# Doublet energies of three open shells from determinant energies

Three electrons move in the field of fixed nuclei. In atomic units their nonrelativistic, spin-free Hamiltonian is

$$
\hat H=V_{\rm nn}+\sum_{n=1}^{3}\hat h(n)+\sum_{n<m}\frac{1}{r_{nm}},
$$

where $V_{\rm nn}$ is the nuclear repulsion and $\hat h$ contains the kinetic energy and the nuclear attraction. Each of three real, orthonormal spatial orbitals $\phi_1,\phi_2,\phi_3$ holds one electron. The orbitals are *frozen*: the same functions serve for both spins and for every determinant. We write $h_{ij}=\langle\phi_i|\hat h|\phi_j\rangle$ and

$$
(ij|kl)=\iint\frac{\phi_i(\mathbf r)\phi_j(\mathbf r)\,\phi_k(\mathbf r')\phi_l(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',
$$

with Coulomb integrals $J_{ij}=(ii|jj)$ and exchange integrals $K_{ij}=(ij|ji)$.

An orbital without a bar has spin $\alpha$, and one with a bar has spin $\beta$. The spatial orbitals keep the order 1, 2, 3 in the normalised determinants

$$
Q=|\phi_1\phi_2\phi_3|,\quad
D_1=|\bar\phi_1\phi_2\phi_3|,\quad
D_2=|\phi_1\bar\phi_2\phi_3|,\quad
D_3=|\phi_1\phi_2\bar\phi_3|.
$$

The determinant $Q$ is the $M_S=3/2$ component of a quartet, and $D_k$, with $M_S=1/2$, results from flipping spin $k$. Their energy expectation values are $E_Q$ and $E_k$. We seek the doublet eigenvalues of $\hat H$ within the space spanned by $D_1,D_2,D_3$.

## Problem 1. Exchange integrals from four energies

Express $E_Q$ and $E_k$ through the integrals, and show that these four energies fix the three exchange integrals.

**Solution.** By the Slater–Condon rules, each pair of electrons contributes $J_{ij}$, and each pair of equal spin contributes a further $-K_{ij}$. The part common to all four determinants is

$$
E_C=V_{\rm nn}+h_{11}+h_{22}+h_{33}+J_{12}+J_{13}+J_{23}.
$$

In $Q$ all three pairs have equal spin, so

$$
E_Q=E_C-X,\qquad X=K_{12}+K_{13}+K_{23}. \tag{1}
$$

Let $i,j,k$ be the three labels in any order. In $D_k$ the pair $ij$ keeps its exchange term and the two pairs containing $k$ lose theirs:

$$
E_k=E_C-K_{ij}=E_Q+K_{ki}+K_{kj}. \tag{2}
$$

Adding the equations for $E_i$ and $E_j$ and subtracting that for $E_k$ leaves $E_Q+2K_{ij}$. Hence

$$
K_{ij}=\tfrac12\,(E_i+E_j-E_k-E_Q). \tag{3}
$$

## Problem 2. The Hamiltonian matrix and its spin structure

Construct the matrix of $\hat H$ in the basis $D_1,D_2,D_3$, and separate the quartet from the doublets.

**Solution.** The determinants $D_1$ and $D_2$ differ in two spin orbitals, $\bar\phi_1\phi_2$ against $\phi_1\bar\phi_2$, which stand in the same positions. Their matrix element is a direct integral minus an exchange integral. The direct integral vanishes on spin integration, which leaves $-(12|21)=-K_{12}$. The other pairs behave in the same way, so with Eq. (2)

$$
\mathbf H=E_Q\mathbf 1+\mathbf L,\qquad
\mathbf L=\begin{pmatrix}
K_{12}+K_{13}&-K_{12}&-K_{13}\\
-K_{12}&K_{12}+K_{23}&-K_{23}\\
-K_{13}&-K_{23}&K_{13}+K_{23}
\end{pmatrix}. \tag{4}
$$

By Eq. (3), the four determinant energies therefore fix the off-diagonal elements as well as the diagonal ones.

The spin-lowering operator gives $\hat S_-Q=D_1+D_2+D_3$. The $M_S=1/2$ component of the quartet is thus

$$
Q'=\frac{D_1+D_2+D_3}{\sqrt3}.
$$

Each row of $\mathbf L$ sums to zero, so $Q'$ is an eigenvector with energy $E_Q$.

The raising operator gives $\hat S_+D_k=Q$ for each $k$. A combination $\sum_k c_kD_k$ with $\sum_k c_k=0$ is annihilated by $\hat S_+$ and has $M_S=1/2$, so it has $S=1/2$. These combinations form a plane orthogonal to $Q'$, with the orthonormal basis

$$
A=\frac{D_1-D_3}{\sqrt2},\qquad B=\frac{2D_2-D_1-D_3}{\sqrt6}.
$$

## Problem 3. The two doublet energies

Diagonalise $\hat H$ in the doublet plane. Express the result through the determinant energies, and locate the doublets relative to the quartet.

**Solution.** For real coefficients, Eq. (4) gives the quadratic form

$$
\mathbf c^{\mathsf T}\mathbf L\,\mathbf c=\sum_{i<j}K_{ij}(c_i-c_j)^2. \tag{5}
$$

Inserting the coefficients of $A$ and $B$ yields

$$
L_{AA}=\tfrac12(K_{12}+K_{23})+2K_{13},\qquad L_{BB}=\tfrac32(K_{12}+K_{23}).
$$

The matrix $\mathbf L$ maps the column $(-1,2,-1)$ to $3(-K_{12},\,K_{12}+K_{23},\,-K_{23})$, and therefore

$$
L_{AB}=\tfrac{\sqrt3}{2}(K_{23}-K_{12}).
$$

Half the trace of this symmetric $2\times2$ block is $X$. Its eigenvalues are $X\pm\Delta$, where

$$
\Delta^2=\tfrac14(L_{AA}-L_{BB})^2+L_{AB}^2
=\left[K_{13}-\tfrac12(K_{12}+K_{23})\right]^2+\tfrac34(K_{12}-K_{23})^2.
$$

On expansion, each $K_{ij}^2$ has coefficient 1 and each product of two different exchange integrals has coefficient $-1$. Regrouping gives

$$
\boxed{E_\pm=E_Q+X\pm\sqrt{\frac{(K_{12}-K_{13})^2+(K_{12}-K_{23})^2+(K_{13}-K_{23})^2}{2}}} \tag{6}
$$

Equation (2) implies $E_1+E_2+E_3=3E_Q+2X$ and $E_i-E_j=K_{ik}-K_{jk}$. Consequently

$$
\boxed{E_\pm=\frac{E_1+E_2+E_3-E_Q}{2}\pm\sqrt{\frac{(E_1-E_2)^2+(E_1-E_3)^2+(E_2-E_3)^2}{2}}} \tag{7}
$$

Each $K_{ij}$ is the Coulomb self-interaction integral of the real density $\phi_i\phi_j$. It is non-negative because the Fourier transform of $1/r$ is positive. The form (5) is then non-negative, and

$$
E_Q\le E_-\le E_+ . \tag{8}
$$

## Problem 4. What linear rules determine

(a) Find the sum rule that follows from the trace, and the energy of $D_k$ after its quartet component is projected out. (b) Treating the $K_{ij}$ as independent positive parameters, show that no fixed linear combination of the four determinant energies equals $E_+$ or $E_-$ throughout. (c) Examine the case $K_{12}=K_{23}$.

**Solution.** (a) The trace of $\mathbf H$ is independent of the basis, so $E_1+E_2+E_3=E_Q+E_++E_-$. This fixes the mean of the doublets,

$$
\bar E=\tfrac12(E_++E_-)=\tfrac12(E_1+E_2+E_3-E_Q), \tag{9}
$$

and leaves their separation $2\Delta$ undetermined.

Since $\langle Q'|D_k\rangle=1/\sqrt3$, each $D_k$ has quartet weight $1/3$ and doublet weight $2/3$. The Hamiltonian does not couple the two parts. If $\tilde E_k$ is the energy of the normalised doublet part, then $E_k=\tfrac13E_Q+\tfrac23\tilde E_k$, or

$$
\tilde E_k=\tfrac12(3E_k-E_Q). \tag{10}
$$

As an expectation value in the doublet plane, $\tilde E_k$ lies between $E_-$ and $E_+$. The average of the three projected energies is again $\bar E$.

(b) Fix $E_Q$ and take $(K_{12},K_{13},K_{23})=(2\kappa,\kappa,\kappa)$ with $\kappa>0$, together with its two other arrangements. Each set has $X=4\kappa$ and $\Delta=\kappa$. Their average has three equal integrals, with $X=4\kappa$ and $\Delta=0$. A linear combination of determinant energies is linear in $E_Q$ and the $K_{ij}$. If it gave $E_Q+4\kappa\pm\kappa$ for the three sets, it would give the same value for their average, where both doublets lie at $E_Q+4\kappa$. No such combination exists.

(c) A reflection that exchanges $\phi_1$ with $\phi_3$ and preserves $\phi_2$ enforces $K_{12}=K_{23}$. Then $L_{AB}=0$, so $A$ and $B$ are eigenvectors, with

$$
E_A=E_Q+K_{12}+2K_{13}=2E_1-\tfrac12(E_2+E_Q),
$$

$$
E_B=E_Q+3K_{12}=\tfrac12(3E_2-E_Q).
$$

Linear formulas suffice here because the symmetry supplies the eigenvectors.

## Problem 5. Stretched linear H₃

Place three protons on the $z$ axis, with successive spacings $R_{12}$ = 1.8 Å and $R_{23}$ = 2.1 Å. As an assumed model, give each atom one normalised Gaussian

$$
\chi_\mu=(2\zeta/\pi)^{3/4}\,e^{-\zeta|\mathbf r-\mathbf R_\mu|^2},
$$

with $\zeta$ chosen to minimise the energy of an isolated atom. Use the symmetrically orthogonalised orbitals $\phi_i=\sum_\mu\chi_\mu(\mathbf s^{-1/2})_{\mu i}$, where $\mathbf s$ is the overlap matrix. Find the determinant and doublet energies of this model.

**Solution.** Put $R_{\mu\nu}=|z_\mu-z_\nu|$. By the Gaussian product theorem, $\chi_\mu\chi_\nu$ is a Gaussian distribution of exponent $2\zeta$, centred at $P_{\mu\nu}=(z_\mu+z_\nu)/2$, whose integral is

$$
s_{\mu\nu}=e^{-\zeta R_{\mu\nu}^2/2}.
$$

A unit Gaussian charge of exponent $\gamma$ produces the potential $w_\gamma(d)=\operatorname{erf}(\sqrt\gamma\,d)/d$ at distance $d$, with $w_\gamma(0)=2\sqrt{\gamma/\pi}$. Two such charges of exponent $2\zeta$ interact through $w_\zeta$. Including the kinetic energy, the integrals over the Gaussians are

$$
h_{\mu\nu}=s_{\mu\nu}\left[\frac{\zeta}{2}\left(3-\zeta R_{\mu\nu}^2\right)-\sum_{\lambda=1}^{3}w_{2\zeta}\big(|P_{\mu\nu}-z_\lambda|\big)\right],
$$

$$
(\mu\nu|\lambda\sigma)=s_{\mu\nu}\,s_{\lambda\sigma}\,w_\zeta\big(|P_{\mu\nu}-P_{\lambda\sigma}|\big).
$$

For one atom the energy is $3\zeta/2-2\sqrt{2\zeta/\pi}$, with its minimum at $\zeta=8/(9\pi)$. The neighbour overlaps are then $s_{12}$ = 0.195 and $s_{23}$ = 0.108.

Transform each index of the integrals with $\mathbf s^{-1/2}$, and use $V_{\rm nn}=\sum_{\mu<\nu}1/R_{\mu\nu}$. Equation (1) gives $E_Q$ = -33.969 eV, and Eqs. (2) and (10) give the following energies.

| Flipped spin $k$ | $E_k-E_Q$ (meV) | $\tilde E_k-E_Q$ (meV) |
|---|---|---|
| 1 | 119.13 | 178.70 |
| 2 | 168.87 | 253.30 |
| 3 | 51.67 | 77.51 |

From the middle column, Eq. (3) returns $K_{12}$ = 118.16 meV, $K_{23}$ = 50.70 meV and $K_{13}$ = 0.97 meV. The sum rule (9) places the mean of the doublets 169.83 meV above the quartet. The square root in Eq. (7) is $\Delta$ = 101.88 meV, so the doublets lie at

- $E_--E_Q$ = 67.95 meV,
- $E_+-E_Q$ = 271.71 meV.

All three projected energies fall strictly between these values. At this unsymmetrical geometry, spin projection of a single $D_k$ yields neither eigenvalue.

The comparison of the projected energies (10) with the doublets (6) is extended in the plot by treating $K_{23}$ as a free parameter, with $K_{12}$ = 118.16 meV and $K_{13}$ = 0.97 meV held at their H₃ values. The three straight lines $\tilde E_k$ never leave the interval between $E_-$ and $E_+$. They touch its edges only where two exchange integrals are equal: $\tilde E_2$ meets $E_+$ at $K_{23}=K_{12}$, the case of Problem 4(c), and $\tilde E_3$ meets $E_-$ at $K_{23}=K_{13}$, at the far left.

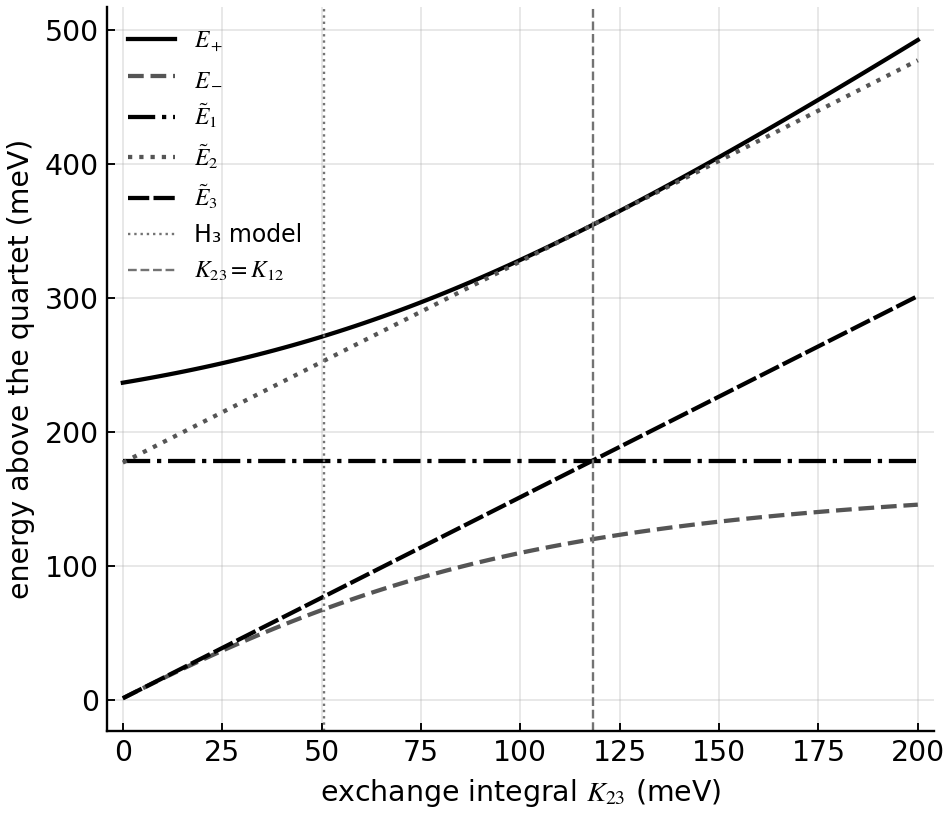

## Problem 6. The H₃ doublets as upper bounds

Keep the geometry and orbitals of Problem 5, but admit double occupation. Compare the two lowest doublets in the enlarged space with $E_\pm$.

**Solution.** Let $\Phi_{ia}$ be the determinant obtained from $Q$ by replacing $\phi_i$ with $\bar\phi_a$ in the same position. These nine determinants span the $M_S=1/2$ space of the three orbitals. The three with $a=i$ are the $D_i$, and the other six are ionic. The Fock matrices of $Q$ are

$$
F^\beta_{pq}=h_{pq}+\sum_{m=1}^3(pq|mm),\qquad
F^\alpha_{pq}=F^\beta_{pq}-\sum_{m=1}^3(pm|mq).
$$

The Slater–Condon rules for single replacements give

$$
\langle\Phi_{ia}|\hat H|\Phi_{jb}\rangle=E_Q\,\delta_{ij}\delta_{ab}+F^\beta_{ab}\,\delta_{ij}-F^\alpha_{ji}\,\delta_{ab}-(ab|ji), \tag{11}
$$

which reduces to Eq. (4) for $a=i$ and $b=j$.

The $M_S=3/2$ space still consists of the single determinant $Q$. The nine states are therefore one quartet, unchanged at $E_Q$, and eight doublets. The plane of $A$ and $B$ is a subspace of this doublet space. By Cauchy's interlacing theorem, $E_-$ and $E_+$ are upper bounds to its lowest and second-lowest eigenvalues.

Diagonalising Eq. (11) puts these two doublets 1825 meV and 528 meV *below* the quartet, in agreement with both bounds. In this model of stretched H₃, Eq. (7) gives the two doublet energies for one electron in each frozen orthogonal orbital, and both lie above the quartet as Eq. (8) requires. Coupling to the ionic determinants brings both below it.